Dear colleague,

For a closed-shell determinant built from a finite set of basis functions, making the energy stationary is equivalent to solving a matrix eigenvalue problem, the Roothaan–Hall equations. I derive this for you twice, once with Lagrange multipliers and once with unitary rotations of the many-electron state. I then apply both routes to two π electrons and set out what each assumes.

## Conventions and the statement

I hold the nuclei fixed, drop their constant repulsion, and take $2n$ electrons with the spin-free Hamiltonian

$$\hat{\mathcal H}=\sum_k \hat h(k)+\sum_{k<l}v(\mathbf r_k,\mathbf r_l).$$

The Hermitian operator $\hat h$ contains the kinetic energy and the external potential. The electron repulsion $v$ is real and symmetric in its arguments. The trial state $\Phi$ is a Slater determinant in which each of $n$ orthonormal spatial orbitals holds two electrons of opposite spin, and $E=\langle\Phi|\hat{\mathcal H}|\Phi\rangle$.

The orbitals are expanded in $K>n$ fixed, linearly independent functions, which may be complex and need not be orthogonal:

$$\psi_p=\sum_{\mu=1}^{K}\chi_\mu C_{\mu p}.$$

The indices $\mu,\nu,\lambda,\sigma$ label basis functions, $i,j$ occupied orbitals, $a$ empty ones, and $p,q,r,s$ orbitals of either kind. The first $n$ columns of the square matrix $C$ form $C_{\rm occ}$. The integrals are $S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle$, $H_{\mu\nu}=\langle\chi_\mu|\hat h|\chi_\nu\rangle$ and

$$(\mu\nu|\lambda\sigma)=\iint\chi_\mu^*(\mathbf r)\chi_\nu(\mathbf r)\,v(\mathbf r,\mathbf r')\,\chi_\lambda^*(\mathbf r')\chi_\sigma(\mathbf r')\,d^3r\,d^3r'.$$

Latin indices in the bracket denote the same integral over orbitals, and $h_{pq}=(C^\dagger HC)_{pq}$. Linear independence makes $S$ positive definite, and the properties of $v$ give

$$(\mu\nu|\lambda\sigma)=(\lambda\sigma|\mu\nu)=(\nu\mu|\sigma\lambda)^*.\tag{1}$$

My claim is that $E$ is stationary among such determinants precisely when the orbitals of $\Phi$ can be chosen to satisfy

$$FC=SC\varepsilon,\qquad C^\dagger SC=1,\tag{2}$$

with $\varepsilon$ real and diagonal. The Fock matrix $F$ and the density matrix $P$ are

$$F_{\mu\nu}=H_{\mu\nu}+\sum_{\lambda\sigma}P_{\lambda\sigma}\Big[(\mu\nu|\sigma\lambda)-\tfrac12(\mu\lambda|\sigma\nu)\Big],\qquad P=2C_{\rm occ}C_{\rm occ}^\dagger.\tag{3}$$

The matrix $P$ is Hermitian by construction. If you conjugate $F_{\nu\mu}$, use (1) and exchange the names $\lambda$ and $\sigma$, you recover $F_{\mu\nu}$, so $F$ is Hermitian too.

## First route: Lagrange multipliers

**The energy.** The Slater–Condon rule gives the energy of a determinant of orthonormal spin orbitals $A,B$ as

$$E=\sum_A h_{AA}+\tfrac12\sum_{AB}\big[(AA|BB)-(AB|BA)\big],$$

where the integrals include spin. For given spatial orbitals $i,j$, all four spin assignments contribute to the first two-electron term, and the two with parallel spins contribute to the second. Hence

$$E=2\sum_i h_{ii}+\sum_{ij}\big[2(ii|jj)-(ij|ji)\big].$$

Insert the expansion of the orbitals. Each sum over an occupied index produces a factor $\sum_iC_{\nu i}C_{\mu i}^*=\tfrac12P_{\nu\mu}$, so

$$E=\sum_{\mu\nu}P_{\nu\mu}H_{\mu\nu}+\tfrac12\sum_{\mu\nu\lambda\sigma}P_{\nu\mu}P_{\lambda\sigma}\Big[(\mu\nu|\sigma\lambda)-\tfrac12(\mu\lambda|\sigma\nu)\Big]=\tfrac12\operatorname{tr}\big[P(H+F)\big].\tag{4}$$

**Its variation.** By (1), the square bracket in the fourfold sum is unchanged when the pair $(\mu,\nu)$ is exchanged with $(\sigma,\lambda)$. The variations of the two factors $P$ therefore contribute equally and cancel the prefactor $\tfrac12$, leaving $\delta E=\operatorname{tr}(F\,\delta P)$. With $\delta P=2(\delta C_{\rm occ}C_{\rm occ}^\dagger+C_{\rm occ}\delta C_{\rm occ}^\dagger)$ and $F$ Hermitian, this is

$$\delta E=4\operatorname{Re}\operatorname{tr}\big(\delta C_{\rm occ}^\dagger FC_{\rm occ}\big).\tag{5}$$

**The constraints.** Orthonormality, $C_{\rm occ}^\dagger SC_{\rm occ}=1$, is an equation between Hermitian matrices and amounts to $n^2$ real conditions. They are independent, because the variation $\delta C_{\rm occ}=\tfrac12C_{\rm occ}M$ changes the left side by any Hermitian matrix $M$ you choose. Lagrange's theorem thus applies, with $n^2$ real multipliers that I collect in a Hermitian matrix $\Lambda$:

$$\mathcal L=E-2\operatorname{tr}\big[\Lambda\,(C_{\rm occ}^\dagger SC_{\rm occ}-1)\big].$$

Using (5),

$$\delta\mathcal L=4\operatorname{Re}\operatorname{tr}\big[\delta C_{\rm occ}^\dagger\,(FC_{\rm occ}-SC_{\rm occ}\Lambda)\big].$$

The variation is now unrestricted. Taking it proportional to the matrix in round brackets makes $\delta\mathcal L$ proportional to the sum of the squared moduli of that matrix's elements. Stationarity is therefore equivalent to

$$FC_{\rm occ}=SC_{\rm occ}\Lambda,\qquad \Lambda=C_{\rm occ}^\dagger FC_{\rm occ},\tag{6}$$

where the second equation follows from the first on multiplying by $C_{\rm occ}^\dagger$.

**Diagonal form.** Choose a unitary $W$ that makes $W^\dagger\Lambda W$ diagonal, and replace $C_{\rm occ}$ by $C_{\rm occ}W$. This preserves the constraints and $P$, hence also $F$ and $E$, and it multiplies $\Phi$ by the phase $(\det W)^2$. Each occupied column $c_i$ now obeys $Fc_i=\varepsilon_iSc_i$ with real $\varepsilon_i$.

The vectors $S^{1/2}c_i$ are then orthonormal eigenvectors of the Hermitian matrix $S^{-1/2}FS^{-1/2}$. By the spectral theorem, $K-n$ further eigenvectors complete them to an orthonormal basis. Multiplied by $S^{-1/2}$, these supply the empty columns of $C$, and (2) follows. Conversely, a solution of (2) satisfies (6) with diagonal $\Lambda$, so its energy is stationary.

## Second route: rotations of the state

Here I use neither the energy formula (4) nor multipliers. Start from any square $C$ with $C^\dagger SC=1$. Let $\hat b_{p\tau}^\dagger$ create an electron of spin $\tau$ in $\psi_p$. Since the orbitals are orthonormal, $\{\hat b_{p\tau},\hat b_{q\tau'}^\dagger\}=\delta_{pq}\delta_{\tau\tau'}$, while two creators or two annihilators anticommute. Between determinants built from these orbitals the Hamiltonian acts as

$$\hat{\mathcal H}=\sum_{pq,\tau}h_{pq}\,\hat b_{p\tau}^\dagger\hat b_{q\tau}+\tfrac12\sum_{pqrs,\tau\tau'}(pq|rs)\,\hat b_{p\tau}^\dagger\hat b_{r\tau'}^\dagger\hat b_{s\tau'}\hat b_{q\tau}.$$

**Building in the constraint.** Any other orthonormal set in the same space differs from this one by a unitary matrix, so it has coefficients $Ce^X$ with $X^\dagger=-X$. Define

$$\hat X=\sum_{pq,\tau}X_{pq}\,\hat b_{p\tau}^\dagger\hat b_{q\tau}.$$

The commutator $[\hat X,\hat b_{q\tau}^\dagger]=\sum_p\hat b_{p\tau}^\dagger X_{pq}$ shows that $e^{\hat X}$ performs this rotation on every orbital. The admissible determinants are thus the states $e^{\hat X}\Phi$, with energy $\langle\Phi|e^{-\hat X}\hat{\mathcal H}e^{\hat X}|\Phi\rangle$. To first order in $X$,

$$\delta E=\langle\Phi|[\hat{\mathcal H},\hat X]|\Phi\rangle=2\operatorname{Re}\langle\hat X\Phi|\hat{\mathcal H}|\Phi\rangle.$$

An electron cannot be removed from an empty spin orbital or added to a filled one, so

$$\hat X\Phi=2\sum_iX_{ii}\,\Phi+\sum_{ai,\tau}X_{ai}\,\hat b_{a\tau}^\dagger\hat b_{i\tau}\Phi.$$

The $X_{ii}$ are imaginary and drop out of the real part. What remains is

$$\delta E=2\operatorname{Re}\sum_{ai,\tau}X_{ai}^*\,\langle\Phi|\hat b_{i\tau}^\dagger\hat b_{a\tau}\hat{\mathcal H}|\Phi\rangle.\tag{7}$$

**The matrix element.** Because $\hat b_{a\tau}\Phi=0$, I may replace $\hat b_{a\tau}\hat{\mathcal H}$ in (7) by the commutator

$$[\hat b_{a\tau},\hat{\mathcal H}]=\sum_qh_{aq}\,\hat b_{q\tau}+\sum_{qrs,\tau'}(aq|rs)\,\hat b_{r\tau'}^\dagger\hat b_{s\tau'}\hat b_{q\tau}.$$

The two creators in the interaction give one term each, and (1) makes these equal, which removes the factor $\tfrac12$. For an expectation value in $\Phi$ to survive, the spin orbitals removed must be those restored. With $\eta_r=1$ for occupied and $\eta_r=0$ for empty orbitals,

$$\langle\hat b_{i\tau}^\dagger\hat b_{q\tau}\rangle=\delta_{iq},\qquad\langle\hat b_{i\tau}^\dagger\hat b_{r\tau'}^\dagger\hat b_{s\tau'}\hat b_{q\tau}\rangle=\eta_r\big(\delta_{iq}\delta_{rs}-\delta_{\tau\tau'}\delta_{is}\delta_{rq}\big).$$

The sum over $\tau'$ doubles the direct term and counts the exchange term once. For either spin $\tau$, the matrix element in (7) is therefore the element $f_{ai}$ of

$$f_{pq}=h_{pq}+\sum_j\big[2(pq|jj)-(pj|jq)\big],\tag{8}$$

and

$$\delta E=4\operatorname{Re}\sum_{ai}X_{ai}^*f_{ai}.\tag{9}$$

The $X_{ai}$ are free complex numbers. Stationarity is thus equivalent to $f_{ai}=0$ for all $a$ and $i$, which is Brillouin's condition.

**Return to the basis.** By (1), $f$ is Hermitian, so this condition leaves it with one occupied block and one empty block. Unitary mixing within each set leaves the sum over $j$ in (8) invariant and transforms each block by a unitary similarity. I can therefore diagonalise both blocks and obtain $f=\varepsilon$, changing $\Phi$ by no more than a phase.

Now expand the orbitals in (8). The relation $2\sum_jC_{\lambda j}C_{\sigma j}^*=P_{\lambda\sigma}$ gives $f=C^\dagger FC$, with the $F$ of (3). Since $C$ is square, $C^\dagger SC=1$ means $(C^\dagger)^{-1}=SC$. Multiplying $C^\dagger FC=\varepsilon$ from the left by this inverse yields $FC=SC\varepsilon$. Conversely, (2) makes $f$ diagonal, and (9) then vanishes.

## Both routes on a two-function π bond

Take a model of a dimer on a silicon surface. Two atoms, each with one real normalised p function, share two π electrons, and all other charges are absorbed in $\hat h$. I define the model by

$$S=\begin{pmatrix}1&S_{12}\\S_{12}&1\end{pmatrix},\qquad H=\begin{pmatrix}-\Delta&-t\\-t&\Delta\end{pmatrix},\qquad Z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},$$

$$(\mu\nu|\lambda\sigma)=g\,S_{\mu\nu}S_{\lambda\sigma}+w\,Z_{\mu\nu}Z_{\lambda\sigma}.$$

These integrals obey (1). The repulsion is $g+w$ on one atom and $g-w$ between the atoms, $\Delta$ makes the atoms inequivalent, and the energy zero is the mean diagonal element of $H$. I assume $S_{12}$ = 0.2, $t$ = 1 eV, $\Delta$ = 0.5 eV, $g$ = 3 eV and $w$ = 0.5 eV, so the numbers below belong to the model. Equation (3) becomes

$$F=H+g\big[S\operatorname{tr}(PS)-\tfrac12SPS\big]+w\big[Z\operatorname{tr}(PZ)-\tfrac12ZPZ\big].\tag{10}$$

**By rotation.** The vectors $u_\pm=(1,\pm1)^T/\sqrt{2(1\pm S_{12})}$ are orthonormal in the metric $S$. I take the occupied and empty orbitals as

$$c_1=u_+\cos\theta+u_-\sin\theta,\qquad c_2=-u_+\sin\theta+u_-\cos\theta.$$

With $\rho=\sqrt{1-S_{12}^2}$ and $z=c_1^TZc_1=\sin2\theta/\rho$, the energy $2c_1^THc_1+g+wz^2$ is

$$E(\theta)=g+\frac{2t\,(S_{12}-\cos2\theta)}{\rho^2}-\frac{2\Delta\sin2\theta}{\rho}+\frac{w\sin^22\theta}{\rho^2}.$$

Equation (10) gives $Fc_1=Hc_1+gSc_1+wzZc_1$, whence

$$f_{21}=c_2^TFc_1=\frac{t\sin2\theta-\Delta\rho\cos2\theta+w\sin2\theta\cos2\theta}{\rho^2}.$$

Differentiating the energy, you find $E'(\theta)=4f_{21}$, as (9) requires for $X_{21}=\delta\theta$.

At fixed $\sin2\theta$, the branch with positive $\cos2\theta$ has the lower energy, and on that branch $E$ is strictly convex in $\sin2\theta$ because $t$ and $w$ are positive. The element $f_{21}$ changes sign between $0$ and $\pi/4$, so its zero there is the minimum among real orbitals. It lies at $\theta$ = 0.160 rad, where $E$ = 1.170 eV and the occupied orbital has coefficients 0.763 and 0.511.

**By the eigenvalue problem.** To solve (6), I start from $P=2u_+u_+^T$, build $F$ from (10), solve (2) for that fixed $F$, and form a new $P$ from the lower eigenvector. The energy (4) starts 164 meV above the minimum. After one, two and three cycles it lies above it by 16.0, 1.68 and 0.180 meV.

If instead I build $F$ from the orbital found by rotation, the eigenvalues are $\varepsilon_1$ = 2.111 eV and $\varepsilon_2$ = 6.785 eV. The lower eigenvector returns the $P$ that went in, so that orbital is a self-consistent solution of (2).

## What each route assumes

**Both routes** assume fixed nuclei, a spin-free Hamiltonian with the symmetries (1), and one determinant of doubly occupied orbitals. Both hold the basis fixed, so that no basis integral varies. Both need linear independence, since no square $C$ satisfies $C^\dagger SC=1$ when $S$ is singular. The stationarity they establish is with respect to closed-shell determinants within the span of that basis.

**The first route** takes the Slater–Condon energy as its input and relies on Lagrange's theorem, whose condition of independent constraints I verified. It uses (4) for non-orthonormal coefficients as an auxiliary function, which is legitimate because a constrained stationary point is determined by the values on the constraint surface. It needs no empty orbitals before the final completion of $C$. The variation itself yields (6), and the diagonal $\varepsilon$ is a further choice among orbitals that describe the same state.

**The second route** takes the anticommutation relations as its input, together with the fact that every unitary matrix is the exponential of an anti-Hermitian one. It needs all $K$ orthonormal orbitals from the outset, both to define the rotations and to invert $C^\dagger$. In return, (9) gives the energy gradient along the constraint surface at any determinant. Its condition $f_{ai}=0$ is what you obtain by multiplying the first equation of (6) by the adjoint of an empty column of $C$.

**Neither route** assumes or proves a minimum, since both stop at first order. In the model with $\Delta=0$, the angle $\theta=\pi/2$ gives $f_{21}=0$ and so solves (2). There

$$E''=\frac{8(w-t)}{\rho^2},\qquad\varepsilon_2-\varepsilon_1=g-\frac{2t+w}{\rho^2}.$$

With the other parameters as assumed, the curvature is negative, −4.17 eV, while the empty level lies 0.396 eV above the occupied one. A self-consistent solution with its lowest level filled can therefore be a maximum of the energy along an orbital rotation.

One minimum and one maximum appear in each period of $E(\theta)$, which I plot for $\Delta=0$ and for $\Delta$ = 0.5 eV with $S_{12}$, $t$, $g$ and $w$ as assumed. For $\Delta=0$ the self-consistent solution at $\theta=\pi/2$ sits at the top of the curve, and the minimum lies at $\theta=0$. Making the atoms inequivalent shifts both stationary points to larger angles and lowers the minimum to the horizontal line at 1.170 eV, which the curve touches at $\theta$ = 0.160 rad.

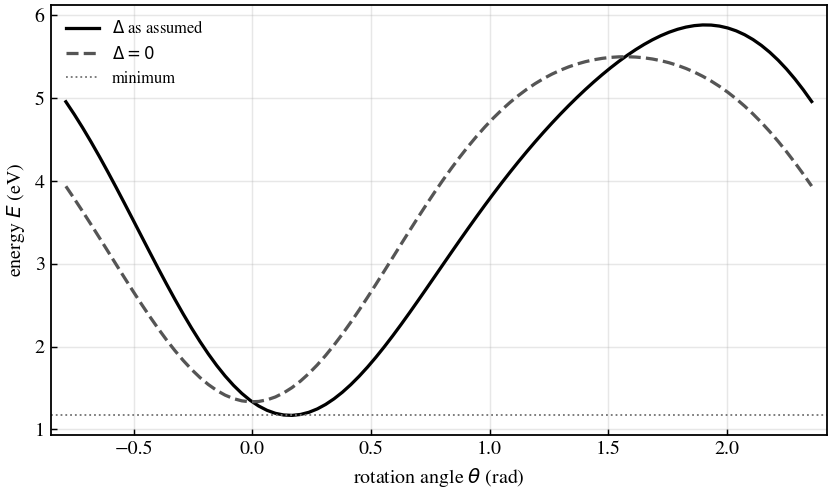

